# How a lamellar line pattern responds to changes in the block copolymer

## The question

Take a model of polystyrene-*b*-polyisoprene (PS-*b*-PI) meant to form lines. The minority block A (PS) has volume fraction $f$ = 0.35, and block B is PI. A chain has $N$ segments, each of volume $v$. We assume $N$ = 1000, a Flory–Huggins parameter $\chi$ = 0.1 and equal statistical segment lengths $a_A=a_B$ = 0.6 nm. All numbers below belong to this model.

How do the line pitch, the free-energy margin of lamellae over cylinders and the phase boundaries respond to each of these changes, with all else fixed?

- **(a)** $N$ is halved.
- **(b)** $\chi$ is doubled.
- **(c)** $f$ is lowered to 0.25.
- **(d)** $a_A$ is multiplied by 1.1, or by 1.25.
- **(e)** $a_B$ is multiplied by 1.1.

## Premises

1. The melt is a bulk, incompressible melt of identical Gaussian diblocks. Energies are in units of $k_BT$.
2. Segregation is strong: the junctions lie on a narrow interface, and the free energy is the interfacial energy plus the stretching energy of the blocks.
3. Three shapes compete: lamellae ($d=1$), cylinders ($d=2$) and spheres ($d=3$). Each has a round unit cell of radius $R$, with an A core of radius $xR$, where $x=f^{1/d}$, and a B corona. For lamellae the pitch is $L_0=2R$ and the line width is $fL_0$.
4. Blocks stretch normal to the interface, in a parabolic brush potential in both core and corona.

## Free energy per chain

**Interface.** With $\phi(z)$ the local A fraction, the tension $\sigma$ is the minimum of the square-gradient functional for long chains,

$$\sigma v=\int\left[\chi\phi(1-\phi)+\frac{1}{24}\left(\frac{a_A^2}{\phi}+\frac{a_B^2}{1-\phi}\right)\phi'^2\right]dz .$$

At the minimum the two terms are equal, so

$$\sigma v=\sqrt{\frac{\chi}{6}}\int_0^1\sqrt{a_A^2(1-\phi)+a_B^2\phi}\;d\phi=\bar a\sqrt{\frac{\chi}{6}},\qquad \bar a=\frac{2}{3}\,\frac{a_A^2+a_Aa_B+a_B^2}{a_A+a_B}.$$

The interfacial area per chain is $NvI_d/R$, with $I_d=d\,x^{d-1}$.

**Stretching.** Let $z$ be the distance from the interface. A block of $M$ segments of length $a$ feels the potential $-3\pi^2z^2/(8M^2a^2)$ per segment, which enforces incompressibility. Counting $n$ from its tension-free end at $z_0$, it follows $z=z_0\cos(\pi n/2M)$ and reaches the interface at $n=M$ for any $z_0$. Its stretching energy is

$$\frac{3}{2a^2}\int_0^M\left(\frac{dz}{dn}\right)^2dn=\frac{3\pi^2\langle z^2\rangle}{8Ma^2},$$

with $\langle z^2\rangle$ the mean over its segments. Segments fill each domain uniformly, so averaging over chains turns this mean into a volume average. Core and corona then contribute through

$$C_d=\frac{d}{f^2}\int_0^x(x-u)^2u^{d-1}du,\qquad K_d=\frac{d}{(1-f)^2}\int_x^1(u-x)^2u^{d-1}du .$$

| Shape | $I_d$ | $C_d$ | $K_d$ |
|---|---|---|---|
| Lamellae | $1$ | $f/3$ | $(1-f)/3$ |
| Cylinders | $2x$ | $1/6$ | $\dfrac{(1-x)^3(3+x)}{6(1-f)^2}$ |
| Spheres | $3x^2$ | $\dfrac{1}{10x}$ | $\dfrac{(1-x)^3(6+3x+x^2)}{10(1-f)^2}$ |

**Sum.** With $\epsilon=a_A^2/a_B^2$ and $S_d=C_d+\epsilon K_d$,

$$F(R)=\frac{3\pi^2S_d}{8Na_A^2}R^2+\bar aN\sqrt{\frac{\chi}{6}}\,\frac{I_d}{R}.$$

Setting $dF/dR=0$ gives

$$R_d^3=\frac{4\bar a\,a_A^2N^2I_d}{3\pi^2S_d}\sqrt{\frac{\chi}{6}},\qquad F_d=\frac34\left[\pi^2\chi N\,\frac{\bar a^2}{a_A^2}\,G_d\right]^{1/3},\qquad G_d=I_d^2S_d. \tag{1}$$

For lamellae,

$$L_0^3=\frac{32}{\pi^2}\sqrt{\frac{\chi}{6}}\;\frac{\bar aN^2}{f/a_A^2+(1-f)/a_B^2}. \tag{2}$$

We define the margin as $\Delta=F_2-F_1$, positive when lamellae lie below cylinders.

## The boundaries

The factor multiplying $G_d$ in (1) is common to all shapes. The shape with the smallest $G_d$ therefore wins, and **the boundaries are independent of $\chi N$**. With $x=\sqrt f$,

$$3(G_2-G_1)=x^2-\epsilon\,\frac{(1-x)^2(1+4x+x^2)}{(1+x)^2}. \tag{3}$$

At a fixed area per chain $R\propto I_d$, so $G_d$ measures the stretching energy at that area. Equation (3) thus says that curving the interface costs stretching in the core (first term) and saves stretching in the corona (second term).

For $\epsilon=1$ the right side is $(7x^2-2x-1)/(1+x)^2$. It vanishes at $x=(1+2\sqrt2)/7$, which puts the cylinder–lamella boundary at

$f_{CL}=(9+4\sqrt2)/49$ = **0.299**.

Solving $G_3=G_2$ numerically gives the sphere–cylinder boundary,

$f_{SC}$ = **0.117**.

A scan of $f$ up to 1/2 gives spheres below $f_{SC}$, cylinders between the two values and lamellae above $f_{CL}$. Our starting polymer is lamellar, 0.051 above the boundary in $f$, with lines 15.7 nm wide.

For general $\epsilon$, equation (3) makes cylinders lower than lamellae when $\epsilon$ exceeds

$$\epsilon^*=\frac{x^2(1+x)^2}{(1-x)^2(1+4x+x^2)},\qquad \frac{d\ln\epsilon^*}{dx}=\frac{4}{1-x^2}+\frac{2+4x}{x(1+4x+x^2)}>0. \tag{4}$$

Hence $f_{CL}$ rises with $\epsilon$. At $\epsilon=1$ the slope is $df_{CL}/d\ln\epsilon=2x/(d\ln\epsilon^*/dx)$ = 0.138.

## Predictions by reasoning

**(a) Shorter chains.** By (2), $L_0\propto N^{2/3}$, so the pitch shrinks by the factor $2^{-2/3}$. Every $F_d$, and hence $\Delta$, is multiplied by $2^{-1/3}$. The margin narrows but keeps its sign, and the boundaries stay put.

**(b) Stronger repulsion.** The tension rises, and the chains stretch further to reduce the area per chain. The pitch grows by $2^{1/6}$ and $\Delta$ by $2^{1/3}$. The boundaries again stay put.

**(c) A smaller minority block.** With equal segment lengths, $f$ drops out of (2) and of $F_1$, so the lamellar state keeps its pitch and energy. The new $f$ lies between $f_{SC}$ and $f_{CL}$, however. The margin turns negative and cylinders replace the lines.

**(d) Longer A segments.** The core becomes a softer spring and the tension rises. Both effects increase the pitch. The ratio $G_2/G_1$ is a weighted mean of a core ratio equal to 2 and a corona ratio below 1, and raising $\epsilon$ shifts weight to the corona. So $\Delta/F_1$ falls and $f_{CL}$ rises. For the factor 1.1, the slope predicts a shift in $f_{CL}$ of about +0.026.

**(e) Longer B segments.** The pitch increases for the same two reasons. It increases more than under the same factor in (d): $\bar a$ is symmetric in the two lengths, while B carries the larger weight $1-f$ in (2). Now $\epsilon$ falls, so $\Delta/F_1$ rises and $f_{CL}$ moves down, away from our polymer.

## Calculation

The table follows from (1), (2) and the roots of $G_3=G_2$ and $G_2=G_1$. The pitch is that of the lamellar state, whether or not this state is the lowest.

| Case | $L_0$ (nm) | Change in $L_0$ (%) | $\Delta$ ($k_BT$ per chain) | $\Delta/F_1$ (%) | $f_{SC}$ | $f_{CL}$ | Lowest shape |
|---|---|---|---|---|---|---|---|
| Start | 44.9 | 0 | 0.176 | 3.39 | 0.117 | 0.299 | lamellae |
| (a) $N$ halved | 28.3 | -37.0 | 0.139 | 3.39 | 0.117 | 0.299 | lamellae |
| (b) $\chi$ doubled | 50.4 | +12.2 | 0.221 | 3.39 | 0.117 | 0.299 | lamellae |
| (c) $f$ = 0.25 | 44.9 | 0 | -0.199 | -3.85 | 0.117 | 0.299 | cylinders |
| (d) $a_A$ × 1.1 | 46.6 | +3.8 | 0.082 | 1.56 | 0.142 | 0.326 | lamellae |
| (d) $a_A$ × 1.25 | 48.9 | +8.9 | -0.043 | -0.80 | 0.179 | 0.363 | cylinders |
| (e) $a_B$ × 1.1 | 47.5 | +5.8 | 0.271 | 5.27 | 0.094 | 0.273 | lamellae |

In (c), lines that would be 11.2 nm wide give way to cylinders with a core diameter $2xR_2$ = 23.3 nm.

In (d), the smaller change shifts $f_{CL}$ by +0.027, close to the linear estimate, and the lines survive. The larger change carries $f_{CL}$ past our composition. By (4), the threshold at $f$ = 0.35 is $\epsilon^*$ = 1.43, reached when $a_A$ exceeds $a_B$ by 19.6 %.

Solving $G_2=G_1$ and $G_3=G_2$ at each ratio $a_A/a_B=\sqrt\epsilon$ gives the two boundaries plotted here, which hold for any $\chi N$ in strong segregation and enclose the cylinders. Both rise with the ratio, so the row of points at $f$ = 0.35 passes from lamellae into cylinders at $a_A/a_B$ = 1.20, with only the larger change in (d) beyond it. Case (c), the single point at $f$ = 0.25, crosses the same boundary by moving down instead.

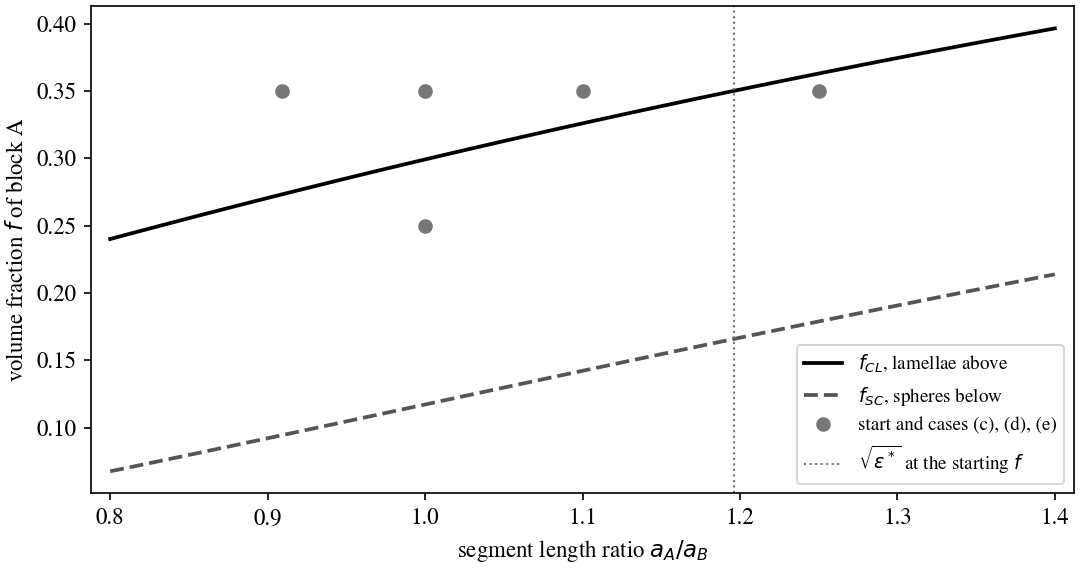

Applying (a) and (b) together leaves $\chi N$, the margin and both boundaries unchanged, while the pitch falls by the factor $2^{-1/2}$ to 31.7 nm.